# Relative resistance spread of a source-drain extension

## The claim and its model

**Student:** A silicon wire has a source-drain extension that the gate does not cover, doped with phosphorus at 10¹⁹ cm⁻³. The donors sit at random places. What does that do to its resistance?

**Lecturer:** Let $M$ be the mean number of donors in the extension. Cut the length $L$ into $k$ equal slabs, each longer than the screening length, and let each slab have a resistance inversely proportional to its donor count. For fixed $k$ and large $M/k$, with every slab holding at least one donor, the leading-order results are

$$\frac{\sigma_R}{R}=\frac{1}{\sqrt M},\qquad \frac{\langle R\rangle-R_0}{R_0}=\frac{k}{M}.$$

Here $\sigma_R$ is the standard deviation over many nominally equal extensions, and $R_0$ is the resistance when every slab holds its mean count $m=M/k$.

**Student:** Why should a slab's resistance go as one over a count? Resistance depends on carriers, and you are counting donors.

**Lecturer:** The model ties the two together. Each donor gives one electron, and each slab is neutral, so slab $i$ with $n_i$ donors holds $n_i$ electrons. Let the current fill the cross-section $A$ evenly and let the mobility $\mu$ be the same in all slabs. With slab length $\ell=L/k$ and elementary charge $q$, the electron density is $n_i/(A\ell)$, and

$$R_i=\frac{\ell}{q\mu\,[n_i/(A\ell)]\,A}=\frac{\ell^2}{q\mu\,n_i}.$$

The slabs are in series, so $R=\sum_i R_i$. Setting every $n_i=m$ gives

$$R_0=k\,\frac{(L/k)^2}{q\mu M/k}=\frac{L^2}{q\mu M}.$$

The number of slabs has dropped out of $R_0$.

**Student:** And the screening length enters where?

**Lecturer:** In the neutrality premise. In linear screening a plane disturbance of the potential decays as $e^{-x/\lambda}$ with distance $x$. Electrons that spill from a rich slab into a poor neighbour therefore sit in a layer of thickness of order $\lambda$ at the boundary. The model sets this spill to zero, and it asks for $\ell>\lambda$ so that the layer is thinner than the slab.

**Student:** Then the statistics. What is random?

**Lecturer:** Donors are placed independently of one another with uniform mean density, and their total number is Poisson distributed. The slab counts $n_i$ are then independent Poisson variables of mean $m$. It helps to define $y_i=m/n_i$, because

$$\frac{R}{R_0}=\frac1k\sum_{i=1}^k y_i .$$

The relative resistance is the average of $k$ independent, identically distributed numbers. Its mean is $\langle y\rangle$ and its variance is $\mathrm{Var}(y)/k$.

**Student:** A Poisson variable can be zero. Then $y$ is infinite, and so is your mean.

**Lecturer:** That is why the claim includes the condition that no slab is empty. An empty slab has probability $e^{-m}$, and in this model it is an open circuit. All averages of $y$ and $R$ below are taken over extensions whose slabs all have $n_i\ge1$. The condition acts on each slab separately, so the counts stay independent. For a function $g(n)$ the conditioned average, written with a prime, is

$$\langle g\rangle'=\frac{\langle g\rangle-g(0)\,e^{-m}}{1-e^{-m}}$$

whenever $g(0)$ is finite. For any fixed polynomial $g$ the condition changes the average by a power of $m$ times $e^{-m}$, which vanishes faster than any power of $1/m$.

## First derivation: expansion in the count fluctuation

**Student:** So expand $1/n$ about $m$ and keep two terms?

**Lecturer:** Yes, with the remainder kept in closed form. Write $\delta=n-m$. Two algebraic identities hold for every $n\ge1$:

$$y=1-\frac{\delta}{m}+\frac{\delta^2}{m\,n},\qquad
y=1-\frac{\delta}{m}+\frac{\delta^2}{m^2}-\frac{\delta^3}{m^2\,n}.$$

The first serves for the variance, the second for the mean.

**Student:** Which moments do you need?

**Lecturer:** Those that follow from $\langle e^{t\delta}\rangle=\exp[m(e^t-1-t)]$ by differentiating at $t=0$:

$$\langle\delta\rangle=0,\qquad \langle\delta^2\rangle=m,\qquad \langle\delta^4\rangle=3m^2+m .$$

**Student:** The remainders have $n$ in the denominator. A slab with one donor makes them large.

**Lecturer:** So split the counts at $m/2$. For $n\le m/2$ we have $2^{m/2-n}\ge1$, hence

$$P(n\le m/2)\le 2^{m/2}\langle 2^{-n}\rangle=2^{m/2}e^{-m/2}=e^{-m(1-\ln2)/2}.$$

In this low range, with $n\ge1$, we also have $|\delta|<m$. The cubic remainder is then at most $m$ in size, and its contribution to the average is at most $m$ times an exponentially small probability.

**Student:** And above $m/2$?

**Lecturer:** There $1/n\le 2/m$, so the cubic remainder is at most $2|\delta|^3/m^3$. Since $\langle|\delta|^3\rangle\le\langle\delta^4\rangle^{3/4}$, which is of order $m^{3/2}$, its average is of order $m^{-3/2}$. The linear term averages to zero apart from an exponentially small amount, and the quadratic term gives $m/m^2$. Therefore

$$\langle y\rangle'=1+\frac1m+O(m^{-3/2}).$$

Because $1/m=k/M$, this is the claimed excess of the mean resistance.

**Student:** A surplus and a deficit of the same size count equally in the variance of the donor count. Why don't they cancel in the mean?

**Lecturer:** Take two slabs with counts $m+d$ and $m-d$, where $0<d<m$. Their average $y$ is

$$\frac12\left(\frac{m}{m+d}+\frac{m}{m-d}\right)=\frac{m^2}{m^2-d^2}>1 .$$

The poor slab adds more resistance than the rich slab removes. The linear parts cancel and the quadratic part $d^2/m^2$ stays.

**Student:** Now the spread.

**Lecturer:** Use the first identity, $y-1=-\delta/m+\rho$ with $\rho=\delta^2/(mn)$. The linear part has variance $m/m^2=1/m$, up to exponentially small terms. For $n\ge m/2$ we have $\rho\le2\delta^2/m^2$, so this range contributes at most

$$\frac{4(3m^2+m)}{m^4}=O(m^{-2})$$

to $\langle\rho^2\rangle$, again up to the exponentially small effect of the condition. In the low range $\rho\le m$, and the contribution is exponentially small. The Cauchy–Schwarz inequality bounds the covariance of $\delta/m$ and $\rho$ by the square root of the product of their variances, which is of order $m^{-3/2}$. Hence

$$\mathrm{Var}'(y)=\frac1m+O(m^{-3/2}).$$

**Student:** One slab therefore has a relative spread of $1/\sqrt m=\sqrt{k/M}$, which grows with $k$. Your result has no $k$ at all.

**Lecturer:** The average over slabs removes it. The variance of $R/R_0$ is $\mathrm{Var}'(y)/k$, so at leading order

$$\frac{\sigma_R^2}{R_0^2}=\frac1k\cdot\frac1m=\frac1k\cdot\frac kM=\frac1M .$$

Cutting finer makes each slab noisier by $\sqrt k$, and averaging $k$ independent slabs reduces the noise by the same factor. Dividing by $\langle R\rangle$ in place of $R_0$ changes the ratio by a relative amount of order $k/M$, which is beyond leading order. So $\sigma_R/R=1/\sqrt M$ under either convention.

## Second derivation: integrals over the generating function

**Student:** I distrust results that hang on one expansion. Can you get them without expanding in $\delta$?

**Lecturer:** Yes. Start from two integrals that hold for every $n\ge1$:

$$\frac1n=\int_0^1 s^{n-1}\,ds,\qquad \frac1{n^2}=\int_0^1(-\ln s)\,s^{n-1}\,ds .$$

The average over $n$ can now be taken inside the integral, since all terms are positive. The Poisson generating function is $\langle s^n\rangle=e^{-m(1-s)}$, and its $n=0$ term is $e^{-m}$. Removing that term and normalising gives

$$\left\langle\frac1n\right\rangle'=\frac{I_1}{1-e^{-m}},\qquad I_1=\int_0^1\frac{e^{-m(1-s)}-e^{-m}}{s}\,ds,$$

$$\left\langle\frac1{n^2}\right\rangle'=\frac{I_2}{1-e^{-m}},\qquad I_2=\int_0^1(-\ln s)\,\frac{e^{-m(1-s)}-e^{-m}}{s}\,ds .$$

No fluctuation has been assumed small so far.

**Student:** The factor $1/s$ looks dangerous at $s=0$.

**Lecturer:** The numerator vanishes there too. Put $t=1-s$. By the mean value theorem,

$$0\le e^{-mt}-e^{-m}\le m(1-t)\,e^{-mt}.$$

On $1/2\le t\le1$ the integrand of $I_1$ is therefore at most $m e^{-mt}$, and this half contributes at most $e^{-m/2}$. For $I_2$ there is the further factor $-\ln(1-t)$, whose integral from 0 to 1 equals 1, so this half contributes at most $m e^{-m/2}$. Both are exponentially small.

**Student:** That leaves $0\le t\le1/2$.

**Lecturer:** There the term with $e^{-m}$ is again exponentially small, and the remaining weight functions have the expansions

$$\frac1{1-t}=1+t+O(t^2),\qquad \frac{-\ln(1-t)}{1-t}=t+\frac32t^2+O(t^3).$$

The orders of the remainders hold uniformly on this interval. Replacing the upper limit $1/2$ by infinity costs an exponentially small amount, and

$$\int_0^\infty t^p e^{-mt}\,dt=\frac{p!}{m^{p+1}} .$$

Term by term,

$$I_1=\frac1m+\frac1{m^2}+O(m^{-3}),\qquad I_2=\frac1{m^2}+\frac3{m^3}+O(m^{-4}).$$

The factor $1/(1-e^{-m})$ changes neither expansion.

**Student:** The mean is then immediate.

**Lecturer:** Multiply $I_1$ by $m$:

$$\langle y\rangle'=1+\frac1m+O(m^{-2}),\qquad \frac{\langle R\rangle'-R_0}{R_0}=\frac kM+O\!\left(\frac{k^2}{M^2}\right).$$

For the variance, subtract the square of the mean:

$$\mathrm{Var}'\!\left(\frac1n\right)=\frac1{m^2}+\frac3{m^3}-\left(\frac1{m^2}+\frac2{m^3}\right)+O(m^{-4})=\frac1{m^3}+O(m^{-4}).$$

**Student:** The terms in $1/m^2$ cancel. So the first term of each expansion would not have been enough.

**Lecturer:** Right. The spread comes from the difference between the 3 and the 2 in the next terms. With $R_i=c/n_i$, where $c=\ell^2/(q\mu)$, independence gives $\sigma_R^2=k c^2/m^3$ at leading order, while $R_0=kc/m$. Thus

$$\frac{\sigma_R}{R_0}=\frac{\sqrt{k/m^3}}{k/m}=\frac1{\sqrt{km}}=\frac1{\sqrt M}.$$

This agrees with the first derivation.

## What each route assumes

**Student:** Both routes use the same resistor model. What do they share, and what is separate?

**Lecturer:** They share these premises:

- One electron per donor, neutral slabs, equal mobility, and current spread evenly over the section.
- Slabs in series, with no slab empty.
- Fixed $k$ with $m=M/k$ large.

The first route uses little of the Poisson law. It needs the mean $m$, the variance of the count, a fourth central moment of order $m^2$, and a probability of $n\le m/2$ that falls faster than $m^{-3}$. The mean needs no independence between slabs. For the leading spread it is enough that the slab counts are uncorrelated.

**Student:** So if the variance of each count were $fm$ with some fixed factor $f>0$, the route would still work?

**Lecturer:** Yes, with those conditions kept. The quadratic term becomes $f/m$ and the variance of the linear term becomes $f/m$, so

$$\frac{\sigma_R}{R}=\sqrt{\frac fM},\qquad \frac{\langle R\rangle-R_0}{R_0}=\frac{fk}{M}.$$

Independent random placement with a Poisson total is the case $f=1$.

**Student:** And the second route?

**Lecturer:** It needs the complete generating function, which here means the full Poisson law, and it uses independence to add the slab variances. In return it needs no separate moment or tail estimates for the count, and it gives a smaller error order: $m^{-2}$ for $\langle y\rangle'$, against the bound $m^{-3/2}$ of the first route.

**Student:** Suppose the total number of donors is exactly $M$ in each extension, and chance decides their places alone. Is the spread still $1/\sqrt M$?

**Lecturer:** No. Then $\sum_i\delta_i=0$, and the linear term in $R/R_0$, which is $-\sum_i\delta_i/M$, vanishes. The $1/\sqrt M$ spread therefore comes from the fluctuating total. The mean excess survives in changed form. Each count is now binomial with variance $m(1-1/k)$, and the quadratic term gives

$$\frac1k\sum_{i=1}^k\frac{m(1-1/k)}{m^2}=\frac{k-1}{M}.$$

The missing $1/M$ is the excess of a single slab, $k=1$, whose total does fluctuate.

## A model wire

**Student:** Put in numbers. How many donors are we talking about?

**Lecturer:** Take a section of 20 nm by 20 nm, a length of 30 nm, and 5 slabs at 300 K. The mean number of donors is $M=N_DAL$ = 120, where $N_D$ is the donor density. Each slab is 6 nm long and has a mean count of 24.

**Student:** Is the slab longer than the screening length?

**Lecturer:** Use the bulk screening formula for a conduction band with effective density of states $N_c$:

$$\lambda^2=\frac{\varepsilon_r\varepsilon_0 k_BT}{q^2N_c\,F_{-1/2}(\eta)},\qquad N_D=N_c\,F_{1/2}(\eta).$$

Here $\eta$ is the Fermi level above the band edge in units of $k_BT$, and $F_j$ is the Fermi–Dirac integral with prefactor $1/\Gamma(j+1)$, for which $F_{1/2}'=F_{-1/2}$. The static dielectric constant of silicon is $\varepsilon_r$ = 11.7 (compiled value, Ioffe Institute). With an assumed $N_c$ of 3 × 10¹⁹ cm⁻³, the screening length is 1.37 nm, which is shorter than the slab.

**Student:** And the resistance?

**Lecturer:** With an assumed mobility of 100 cm²/(V s), $R_0=L^2/(q\mu M)$ is 4680 Ω. The leading-order standard deviation is 427 Ω, and the mean lies 195 Ω above $R_0$. These are values of the model wire. The relative results do not contain the mobility.

**Student:** A mean count of 24 is not infinite. How far off is the leading order?

**Lecturer:** Sum $1/n$ and $1/n^2$ over the Poisson law with $n=0$ removed, and compare:

| Quantity | Leading order | Poisson sum |
|---|---|---|
| $\sigma_R/\langle R\rangle$ | 9.13 % | 10.1 % |
| $(\langle R\rangle-R_0)/R_0$ | 4.17 % | 4.57 % |

Both sums lie above their leading-order values. The probability that some slab is empty is at most $k e^{-m}$ = 1.9 × 10⁻¹⁰.

Donor density $N_D$ is varied in the plot, with the section held at 20 nm by 20 nm, the length at 30 nm and the number of slabs at 5. Both Poisson sums stay above their leading-order values, and the gaps narrow as the density rises.

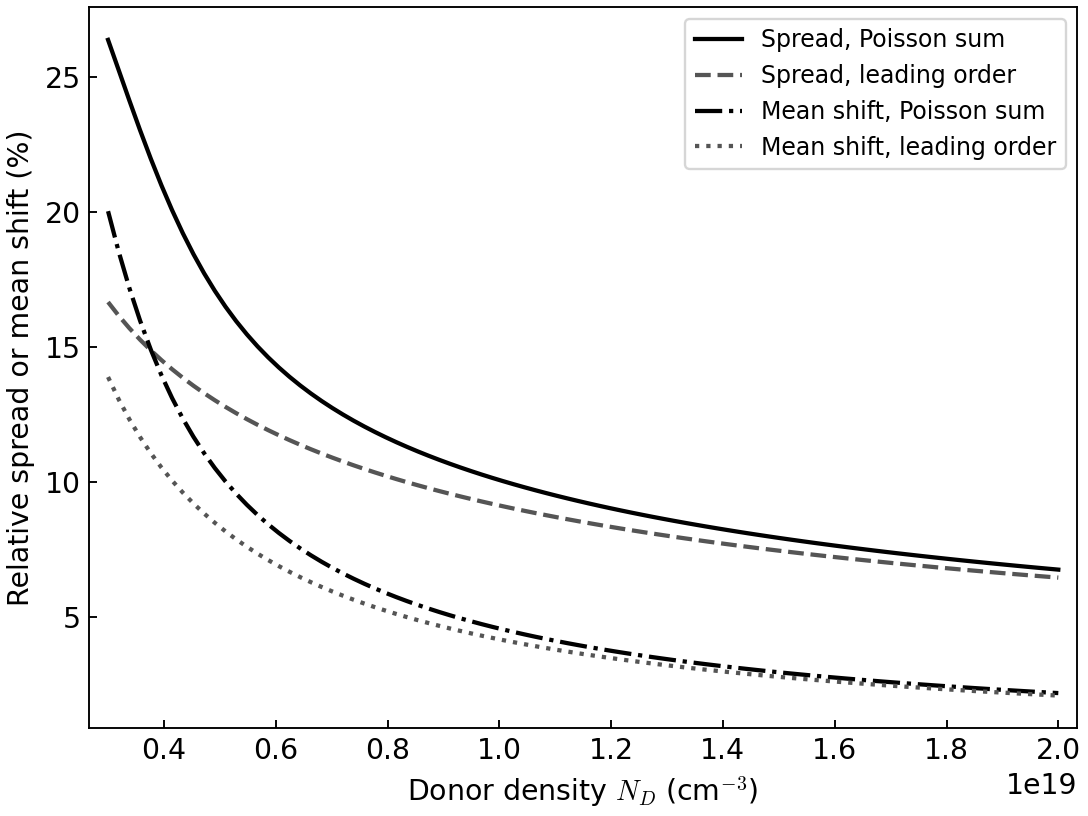

**Student:** One thing still bothers me. I choose $k$, and the mean shift depends on it. How can a resistance depend on where I draw lines?

**Lecturer:** In this model the slab length is a physical parameter: it is the length over which the electrons average the donor charge. The condition $\ell>\lambda$ limits the choice. From $k<L/\lambda$ and $M=N_DAL$ it follows that

$$\frac kM<\frac1{N_DA\lambda}.$$

For this wire the bound is 18.3 %. The spread $1/\sqrt M$ needs no such choice, because $k$ has cancelled from it.

**Student:** So if I halve the cross-section and keep everything else?

**Lecturer:** Then $M$ halves. At leading order the relative spread grows by $\sqrt2$ and the relative shift of the mean doubles. Their ratio is $k/\sqrt M$, so the shift is smaller than the spread as long as $k<\sqrt M$, which holds for the wire we started with.